\textbf{Student.} Time reversal $T$ is defined up to a phase. Why can't I choose that phase to make $T^2=1$?

\textbf{Lecturer.} Because $T$ is antiunitary: $(e^{i\phi}T)^2=e^{i\phi}e^{-i\phi}T^2=T^2$. Set $\hbar=c=1$, and let $T$ map a multiplet of angular momentum $j$ into itself, with $T\mathbf JT^{-1}=-\mathbf J$. Reversing $J_z$ sends $m$ to $-m$, and $TJ_\pm T^{-1}=-J_\mp$ makes the signs alternate:
\begin{equation}
T|j,m\rangle=e^{i\phi}(-1)^{j-m}|j,-m\rangle,\qquad T^2=(-1)^{j-m}(-1)^{j+m}=(-1)^{2j}.
\end{equation}
For half-integer $j$, antiunitarity gives $\langle\psi|T\psi\rangle=\langle T^2\psi|T\psi\rangle=-\langle\psi|T\psi\rangle=0$. If $T$ commutes with the Hamiltonian, $\psi$ and $T\psi$ share an energy, and the part of the level orthogonal to both is again $T$ invariant. Every finite degeneracy is therefore even, which is Kramers' theorem. A static electric field preserves $T$, so the pairs survive at any field strength.

\textbf{Student.} Then integer spin escapes and may carry a permanent electric dipole.

\textbf{Lecturer.} It escapes the pairing, but not the ban on dipoles. Suppose a field-free level is a single multiplet. Within it, the Wigner--Eckart theorem makes the dipole operator $\kappa\mathbf J$, with $\kappa$ real. The dipole is $T$ even and $\mathbf J$ is $T$ odd, so $T$ invariance makes the dipole vanish for every $j$. Invariance under parity $P$, which reverses the dipole and preserves $\mathbf J$, does the same.

\textbf{Student.} Yet I can write a Lorentz-invariant dipole coupling for the electron:
\begin{equation}
\mathcal L_d=-\frac{id}{2}\,\bar\psi\sigma^{\mu\nu}\gamma_5\psi\,F_{\mu\nu}.
\end{equation}

\textbf{Lecturer.} It breaks both symmetries. Take $d>0$, the metric $(+,-,-,-)$, the Dirac representation, $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$, $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$, $F_{0k}=E_k$ and $F_{kl}=-\epsilon_{kln}B_n$. With $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$ we have $\sigma^{\mu\nu}\gamma_5F_{\mu\nu}=2i\boldsymbol\Sigma\cdot\mathbf E-2\gamma^0\boldsymbol\gamma\cdot\mathbf B$, so the Dirac Hamiltonian gains
\begin{equation}
H_d=-d\left(\gamma^0\boldsymbol\Sigma\cdot\mathbf E+i\boldsymbol\gamma\cdot\mathbf B\right).
\end{equation}
Let $K$ denote complex conjugation. On spinor indices $P$ acts as $\gamma^0$, $T$ as $-i\Sigma_2K$, and charge conjugation $C$ as $i\gamma^2K$. Since $C$ exchanges positive and negative frequencies, it sends a Hamiltonian term $O$ to $-COC^{-1}$. The signs are
\begin{equation}
\begin{array}{c|cccc|c}
 & \gamma^0\boldsymbol\Sigma & \mathbf E & i\boldsymbol\gamma & \mathbf B & H_d\\ \hline
P & + & - & - & + & -\\
T & - & + & + & - & -\\
C & - & - & - & - & +
\end{array}
\end{equation}
The coupling is $P$ odd, $T$ odd and $C$ even.

\textbf{Student.} That doesn't look like $-d\,\boldsymbol\sigma\cdot\mathbf E$. What must be small?

\textbf{Lecturer.} Since $\psi$ has mass dimension $3/2$ and $F_{\mu\nu}$ has dimension 2, $d$ is an inverse mass. For an electron of charge $-e$ in uniform fields with $eE,\,eB\ll m_e^2$ and $dE,\,dB\ll m_e$, evaluate $H_d$ between free positive-energy spinors of momentum $\mathbf p$, energy $\varepsilon=\sqrt{p^2+m_e^2}$ and unit norm. Their lower components are $\boldsymbol\sigma\cdot\mathbf p/(\varepsilon+m_e)$ times the upper ones, which gives
\begin{equation}
H_d\to-d\,\boldsymbol\sigma\cdot\left(\mathbf E_\perp+\frac{m_e}{\varepsilon}\mathbf E_\parallel+\frac{\mathbf p\times\mathbf B}{\varepsilon}\right),
\end{equation}
with components taken relative to $\mathbf p$. At rest this is $-d\,\boldsymbol\sigma\cdot\mathbf E$. The longitudinal factor $m_e/\varepsilon$ crosses over at $p\sim m_e$, from $1-p^2/2m_e^2$ at small momentum to $(m_e/p)(1-m_e^2/2p^2)$ at large momentum.

\textbf{Student.} But a bound electron feels no mean force. How could YbF offer it tens of GV/cm?

\textbf{Lecturer.} Your objection removes part of the coupling. Let $H_0$ be the Dirac Hamiltonian for charge $-e$ with potential energy $V$, so that $e\mathbf E=\nabla V$. Then $[\boldsymbol\Sigma\cdot\mathbf p,H_0]=-ie\boldsymbol\Sigma\cdot\mathbf E$, and $\boldsymbol\Sigma\cdot\mathbf E$ averages to zero in a bound eigenstate. The remainder, $-d(\gamma^0-1)\boldsymbol\Sigma\cdot\mathbf E$, acts on the lower components, whose weight is about $p^2/4m_e^2$ for $p\ll m_e$.

Now count powers, using the Bohr radius $a_0$, the Hartree energy $E_h$ and the fine-structure constant $\alpha$. Assume an orbital of thoroughly mixed parity with density of order $Z/a_0^3$ within $a_0/Z$ of a nucleus of charge $Ze$. That region has probability of order $Z^{-2}$, field $Z^3E_h/ea_0$ and lower-component weight $(Z\alpha)^2$. To leading order in $Z\alpha$, and without its numerical coefficient, the effective field is
\begin{equation}
E_{\rm eff}\sim Z^3\alpha^2\,\frac{E_h}{ea_0}.
\end{equation}
For ytterbium, $Z=70$, this scale is $94$ GV/cm.

\textbf{Student.} A polar molecule already has a dipole. Doesn't that violate your ban?

\textbf{Lecturer.} That dipole, $D\mathbf n$, follows the molecular axis $\mathbf n$, whereas the ban concerns its laboratory average. Model the molecule as a rigid rotor with angular momentum $\mathbf N$ and rotational constant $B_r$, carrying one electron spin, with no nuclear spins or spin--rotation coupling. In a laboratory field $\mathcal E$ along $z$, at angle $\theta$ to $\mathbf n$, take
\begin{equation}
\frac{H}{B_r}=\mathbf N^2-x\cos\theta-\lambda\,\boldsymbol\sigma\cdot\mathbf n,\qquad
x=\frac{D\mathcal E}{B_r},\qquad \lambda=\frac{dE_{\rm eff}}{B_r}.
\end{equation}
Three energies leave two dimensionless parameters. At $\lambda=0$ the ground level is a Kramers doublet with $N_z=0$ and energy $B_rf(x)$. The Hellmann--Feynman theorem gives its orientation $w=\langle\cos\theta\rangle=-f'(x)$. To first order in $\lambda$, spin down lies above spin up by
\begin{equation}
\Delta=2dE_{\rm eff}\,w(x).
\end{equation}

\textbf{Student.} Then the huge internal field is useless without the laboratory field?

\textbf{Lecturer.} For splitting this doublet, yes. The operator $\cos\theta$ connects $N$ to $N+1$ with element $c_N=(N+1)/\sqrt{(2N+1)(2N+3)}$, and the unperturbed levels are $0,2,6,\dots$ For $x\ll1$, fourth-order perturbation theory gives
\begin{equation}
f\simeq-\frac{c_0^2}{2}x^2+\left(\frac{c_0^4}{8}-\frac{c_0^2c_1^2}{24}\right)x^4,\qquad
w\simeq\frac x3-\frac{11x^3}{270}.
\end{equation}
The mean dipole $Dw$ vanishes at zero field, as the ban requires. For $x\gg1$ the axis stays near $\theta=0$, and $H/B_r$ becomes the two-dimensional oscillator $-\nabla^2-x+x\theta^2/2$. Hence
\begin{equation}
f\simeq-x+\sqrt{2x},\qquad w\simeq1-\frac1{\sqrt{2x}}.
\end{equation}
The leading asymptotes, $x/3$ and $1$, meet at $x=3$. Thus $\Delta$ passes from linear growth to saturation around $\mathcal E_c=3B_r/D$.

To join the two limits, diagonalise the rotor numerically at $\lambda=0$ and $N_z=0$ and plot $w=-f'(x)$, which is also $\Delta$ in units of $2dE_{\rm eff}$, against $x$ on a logarithmic axis. The curve stays below both leading asymptotes and has reached only a little over half its limit where they meet at $x=3$. From there on it closely follows $1-1/\sqrt{2x}$, so the splitting saturates slowly.

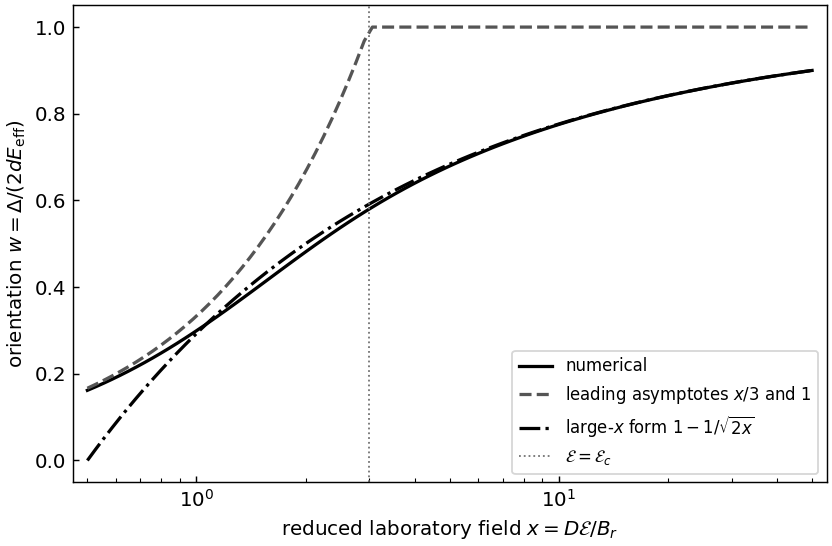

\textbf{Student.} You expanded in $\lambda$. Would a larger $d$ give the molecule an arbitrarily large permanent dipole?

\textbf{Lecturer.} No. At $x=0$, $\mathbf J=\mathbf N+\boldsymbol\sigma/2$ is conserved. The operator $\boldsymbol\sigma\cdot\mathbf n$ commutes with $\mathbf J$, reverses parity and squares to one, so for $j=1/2$ it exchanges $N=0$ and $N=1$. With a suitable relative phase,
\begin{equation}
\frac{H}{B_r}=\begin{pmatrix}0&-\lambda\\-\lambda&2\end{pmatrix},
\end{equation}
whose lower eigenvalue $1-\sqrt{1+\lambda^2}$ yields $\langle\boldsymbol\sigma\cdot\mathbf n\rangle=\lambda/\sqrt{1+\lambda^2}$. Because $\mathbf J\cdot\mathbf n=\boldsymbol\sigma\cdot\mathbf n/2$, the projection theorem gives, for $m=1/2$,
\begin{equation}
d_{\rm mol}=D\langle n_z\rangle=\frac D3\frac{\lambda}{\sqrt{1+\lambda^2}}\simeq
\begin{cases}
\frac D3\left(\lambda-\frac12\lambda^3\right), & \lambda\ll1,\\[2pt]
\frac D3\left(1-\frac12\lambda^{-2}\right), & \lambda\gg1.
\end{cases}
\end{equation}
The dipole saturates beyond $\lambda\sim1$. For small $\lambda$ it amplifies the electron's moment by $d_{\rm mol}/d=E_{\rm eff}/\mathcal E_c$, and $2d_{\rm mol}\mathcal E$ reproduces the weak-field $\Delta$.

\textbf{Student.} Where does something like YbF sit?

\textbf{Lecturer.} Restore laboratory units and assume $E_{\rm eff}=25$ GV/cm, $B_r/h=7$ GHz, $D=4$ debye and $d/e=10^{-30}$ cm. The results belong to this YbF-like model. It has $\lambda=8.6 \times 10^{-16}$, far below the crossover, which would need $d/e=1.2 \times 10^{-15}$ cm. The crossover field is $\mathcal E_c=10.4$ kV/cm, and the amplification is $2.4 \times 10^{6}$. Diagonalising in the lowest 24 rotor states with $N_z=0$ gives:

\begin{center}
\begin{tabular}{ccccc}
$\mathcal E$ (kV/cm) & $x$ & $w$, numerical & $w$, expansion & $\Delta/h$ (Hz)\\ \hline
$1$ & $0.288$ & $0.0949$ & $0.0949$ (small $x$) & $1.15 \times 10^{-6}$\\
$10$ & $2.88$ & $0.571$ & -- & $6.90 \times 10^{-6}$\\
$100$ & $28.8$ & $0.868$ & $0.868$ (large $x$) & $1.05 \times 10^{-5}$
\end{tabular}
\end{center}

The saturation value is $2dE_{\rm eff}/h=1.21 \times 10^{-5}$ Hz.

\textbf{Student.} A stray magnetic field also splits a Kramers pair. How would you tell the difference?

\textbf{Lecturer.} Add $\mu_B\sigma_zB_z$, with the Bohr magneton $\mu_B$ and an assumed $g$ factor of 2. The splitting becomes $2(dE_{\rm eff}w-\mu_BB_z)$. At $10$ kV/cm the two terms are equal in size for $B_z=2.5 \times 10^{-16}$ T. Reversing $\mathcal E$ at fixed $B_z$ reverses $w$ and leaves the magnetic term unchanged, so half the difference of the two signed splittings is $\Delta$, which vanishes if $T$ is conserved.